## Closed form for the luminescence decay of p-type InP after a picosecond pulse?

**Question.** I describe a p-type InP layer after a picosecond laser pulse by one uniform excess density $n(t)$. Carriers disappear by a linear process with lifetime $\tau$ and by radiative recombination with coefficient $B$:

$$\frac{dn}{dt}=-\frac{n}{\tau}-B\,n\,(n+p_0),$$

where $p_0$ is the equilibrium hole density. Can this be integrated in closed form? How does the luminescence then decay, and which lifetime do I read from the slope of its logarithm?

---

**Answer.** Yes. With $k=1/\tau+Bp_0$ and $n(0)=n_0$,

$$\boxed{\,n(t)=\frac{k\,n_0\,e^{-kt}}{k+B n_0\left(1-e^{-kt}\right)},\qquad I(t)\propto n(t)\,[\,n(t)+p_0\,]\,}$$

The late slope of $\ln I$ gives $k$, which contains the doping term $Bp_0$ as well as $1/\tau$. The derivation follows, then the luminescence, and finally a numerical case.

### 1. Premises and the rate equation

1. The pulse creates electrons and holes in pairs, and no charge is stored in traps. The excess densities of electrons and holes are therefore equal, and both are called $n$.
2. The density is uniform across the layer and no carriers leave through its faces. The continuity equation then has no transport term.
3. The equilibrium electron density is set to zero, and $p_0>0$. During the decay the electron density is $n$ and the hole density is $p_0+n$.
4. Radiative recombination needs one electron and one hole. Its rate per volume is $B$ times the product of the two densities, $Bn(n+p_0)$, with constant $B>0$.
5. All other recombination has the rate $n/\tau$, with constant $\tau>0$.
6. Emitted photons are not reabsorbed in the layer, and the detector collects a constant fraction of them.
7. Time starts at the end of the pulse, when the density is $n_0>0$.

Adding the two loss rates gives the equation in the question. Expanding the product separates the terms by their power of $n$:

$$\frac{dn}{dt}=-\left(\frac1\tau+Bp_0\right)n-Bn^2=-kn-Bn^2. \tag{1}$$

The radiative process thus contributes twice. An excess electron can meet an equilibrium hole, which gives a linear term, or an excess hole, which gives a quadratic term.

### 2. Integration

The function $n=0$ solves (1). Because the right-hand side is a polynomial in $n$, solutions with different starting values cannot meet. A solution that starts at $n_0>0$ therefore stays positive, and division by $n$ is allowed.

Put $u=1/n$. Then

$$\frac{du}{dt}=-\frac1{n^2}\frac{dn}{dt}=\frac{kn+Bn^2}{n^2}=ku+B. \tag{2}$$

The nonlinear equation has become a linear one. Multiply it by $e^{-kt}$ and move the term in $u$ to the left:

$$\frac{d}{dt}\left(u\,e^{-kt}\right)=B\,e^{-kt}.$$

Integrate from $0$ to $t$, with $u(0)=1/n_0$:

$$\frac{e^{-kt}}{n(t)}-\frac1{n_0}=\frac Bk\left(1-e^{-kt}\right). \tag{3}$$

Solving for $n$ gives

$$n(t)=\frac{e^{-kt}}{\dfrac1{n_0}+\dfrac Bk\left(1-e^{-kt}\right)},$$

and multiplying numerator and denominator by $kn_0$ gives the boxed result.

**Check by substitution.** Write $D=k+Bn_0(1-e^{-kt})$, so that $n=kn_0e^{-kt}/D$ and $dD/dt=kBn_0e^{-kt}$. The logarithmic derivative is

$$\frac1n\frac{dn}{dt}=-k-\frac1D\frac{dD}{dt}=-k-B\,\frac{kn_0e^{-kt}}{D}=-k-Bn.$$

This is (1) divided by $n$. At $t=0$ the denominator is $k$, and $n=n_0$ as required.

### 3. What the density does

It helps to define the dimensionless number

$$r=\frac{Bn_0}{k},$$

the ratio of the quadratic to the linear loss rate at $t=0$. The density is then

$$n(t)=\frac{n_0e^{-kt}}{1+r(1-e^{-kt})}.$$

**Weak excitation.** For $r\to0$ the denominator tends to one and $n\to n_0e^{-kt}$.

**Vanishing linear loss.** For $k\to0$, $(1-e^{-kt})/k\to t$. Equation (3) then becomes $1/n=1/n_0+Bt$, or $n=n_0/(1+Bn_0t)$.

**Late times.** For $t\to\infty$ the denominator tends to $1+r$, so

$$n(t)\,e^{kt}\to\frac{n_0}{1+r}. \tag{4}$$

The late decay is exponential with rate $k$. Its amplitude is smaller than $n_0$ because of the quadratic loss at earlier times.

**A ceiling.** Multiply (3) by $e^{kt}$ and drop the positive term $e^{kt}/n_0$. For $t>0$ this leaves

$$n(t)<\frac{k}{B\,(e^{kt}-1)}. \tag{5}$$

The right-hand side does not contain $n_0$. Within the model, a stronger pulse cannot lift the density at a given later time above this value.

### 4. What the luminescence does

By premises 4 and 6 the detected signal is

$$I(t)=C\,B\,n(t)\,[n(t)+p_0], \tag{6}$$

with a constant $C$. Its logarithmic decay rate follows from the product rule and from $dn/dt=-n(k+Bn)$:

$$-\frac{d\ln I}{dt}=n(k+Bn)\left(\frac1n+\frac1{n+p_0}\right)=(k+Bn)\left(1+\frac{n}{n+p_0}\right). \tag{7}$$

Both factors increase with $n$, and $n$ falls with time. The decay rate of the signal therefore falls steadily, and a plot of $\ln I$ against $t$ is convex. Its two ends are

$$-\frac{d\ln I}{dt}\bigg|_{0}=(k+Bn_0)\,\frac{2n_0+p_0}{n_0+p_0},\qquad -\frac{d\ln I}{dt}\bigg|_{\infty}=k. \tag{8}$$

This answers the question about the slope. The late slope gives the lifetime $1/k$, which is shorter than $\tau$ because $Bp_0>0$. The initial slope is steeper for two reasons: the density itself falls faster, and the signal contains a product of two falling densities.

**Separating $B$ and $\tau$.** Extend the late exponential back to $t=0$ and call its value there $I_\infty$. At late times $n+p_0\to p_0$, so (4) and (6) give $I_\infty=CBp_0n_0/(1+r)$. The ratio

$$A=\frac{I(0)}{I_\infty}=\left(1+\frac{n_0}{p_0}\right)\left(1+\frac{Bn_0}{k}\right) \tag{9}$$

does not contain the collection constant. If $n_0$ and $p_0$ are known, the late slope gives $k$, and (9) gives

$$B=\frac{k}{n_0}\left(\frac{A}{1+n_0/p_0}-1\right),\qquad \frac1\tau=k-Bp_0.$$

### 5. The time at which a chosen signal is reached

Separating variables in (1) gives the time for the density to fall from $n_0$ to $n$:

$$t=\int_n^{n_0}\frac{dx}{x(k+Bx)}.$$

The partial fractions are

$$\frac1{x(k+Bx)}=\frac1k\left(\frac1x-\frac{B}{k+Bx}\right),$$

and hence

$$t(n)=\frac1k\ln\frac{n_0\,(k+Bn)}{n\,(k+Bn_0)}. \tag{10}$$

Suppose the signal has fallen to $1/e$ of its initial value. Equation (6) then requires $n(n+p_0)=n_0(n_0+p_0)/e$. The positive root is

$$n_e=\frac12\left[-p_0+\sqrt{p_0^2+\frac{4n_0(n_0+p_0)}{e}}\,\right], \tag{11}$$

and inserting $n_e$ in (10) gives the $1/e$ time $t_e$ of the luminescence.

### 6. How many pairs emit a photon

The emitted fraction $\eta$ is the time integral of the radiative rate divided by $n_0$. Each pair is lost either radiatively or linearly, so

$$\eta=1-\frac1{n_0\tau}\int_0^\infty n\,dt.$$

For the integral, use $dt=-dn/[n(k+Bn)]$:

$$\int_0^\infty n\,dt=\int_0^{n_0}\frac{dn}{k+Bn}=\frac1B\ln\left(1+\frac{Bn_0}{k}\right).$$

Therefore

$$\eta=1-\frac{\ln(1+Bn_0/k)}{Bn_0\tau}=1-\frac1{k\tau}\,\frac{\ln(1+r)}{r}. \tag{12}$$

Since $\ln(1+r)/r=\int_0^1dx/(1+rx)$ decreases as $r$ grows, $\eta$ increases with the excitation. For $r\to0$ the ratio tends to one, and $\eta\to1-1/(k\tau)=Bp_0/k$.

### 7. The start value after a pulse of finite length

Let the pulse last $t_p$ and create $N$ pairs per volume in total, starting from zero excess density. Recombination can reduce the density but not raise it, so $n\le N$ during the pulse. The density lost before the pulse ends is therefore bounded:

$$\int_0^{t_p}(kn+Bn^2)\,dt\le(kN+BN^2)\,t_p.$$

As a fraction of $N$, the loss is at most $(k+BN)t_p$. If this number is small, $n_0$ may be replaced by $N$.

If a layer of thickness $d$ absorbs the energy $W$ per area from photons of energy $E_\gamma$, and each absorbed photon creates one pair, then

$$N=\frac{W}{E_\gamma d}. \tag{13}$$

### 8. Numerical illustration

Take a p-type InP layer at 300 K with $p_0=$ 10¹⁷ cm$^{-3}$ and $d=$ 1000 nm. The pulse lasts 5 ps, its photon energy is 1.5 eV, and the layer absorbs 0.1 J m$^{-2}$. The photon energy lies above the band gap of 1.35 eV (compiled value, Wing 2021), so energy conservation permits the creation of a pair.

The two recombination parameters are assumed: $B=$ 10⁻¹⁰ cm$^3$ s$^{-1}$ and $\tau=$ 50 ns. The results below are those of the model with these values, not measured properties of InP.

**Start value.** Equation (13) gives $N=$ 4.16 × 10¹⁷ cm$^{-3}$, which is larger than $p_0$. The linear rate is $k=$ 3.00 × 10⁷ s$^{-1}$. The fraction lost during the pulse is at most 3.6 × 10⁻⁴, below one thousandth, so $n_0=N$ is used. The excitation number is $r=$ 1.39.

**Decay.** The boxed formula gives:

| $t$ (ns) | $n$ (cm$^{-3}$) | $I(t)/I(0)$ |
|---|---|---|
| 0 | 4.16 × 10¹⁷ | 1 |
| 10 | 2.27 × 10¹⁷ | 0.345 |
| 50 | 4.47 × 10¹⁶ | 0.0301 |
| 150 | 1.95 × 10¹⁵ | 9.25 × 10⁻⁴ |

At 50 ns the ceiling (5) is 8.62 × 10¹⁶ cm$^{-3}$, and the density in the table lies below it.

**Lifetimes from the slope.** The inverse of the logarithmic decay rate (8) is 7.73 ns at the start and 33.3 ns at late times. Neither equals the assumed $\tau$ of 50 ns. The signal reaches $1/e$ of its initial value when the density is $n_e=$ 2.35 × 10¹⁷ cm$^{-3}$, at $t_e=$ 9.29 ns.

**Extrapolation.** The initial signal exceeds the back-extended late exponential by the factor $A=$ 12.3. Together with $k$, $n_0$ and $p_0$, this factor returns the assumed $B$ and $\tau$ through the formulas below (9).

The plot below shows $I(t)/I(0)$ on a logarithmic scale together with the back-extended late exponential, for $n_0=$ 4.16 × 10¹⁷ cm$^{-3}$, $p_0=$ 10¹⁷ cm$^{-3}$, $B=$ 10⁻¹⁰ cm$^3$ s$^{-1}$ and $\tau=$ 50 ns. The signal falls steeply at first and then approaches the straight line of slope $-k$ from above. The vertical gap between the two curves at $t=0$ is the factor $A$.

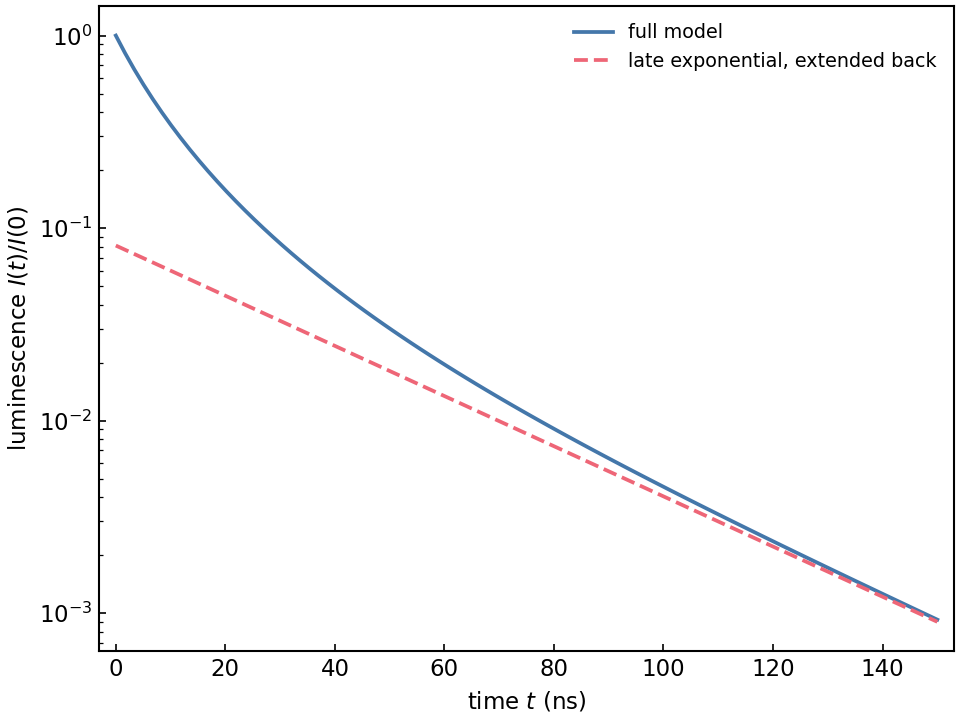

**Photon yield.** Equation (12) gives $\eta=$ 0.582, compared with 0.333 in the limit of weak excitation. The stronger pulse makes the decay faster and at the same time raises the fraction of pairs that emit a photon, because the added loss is radiative.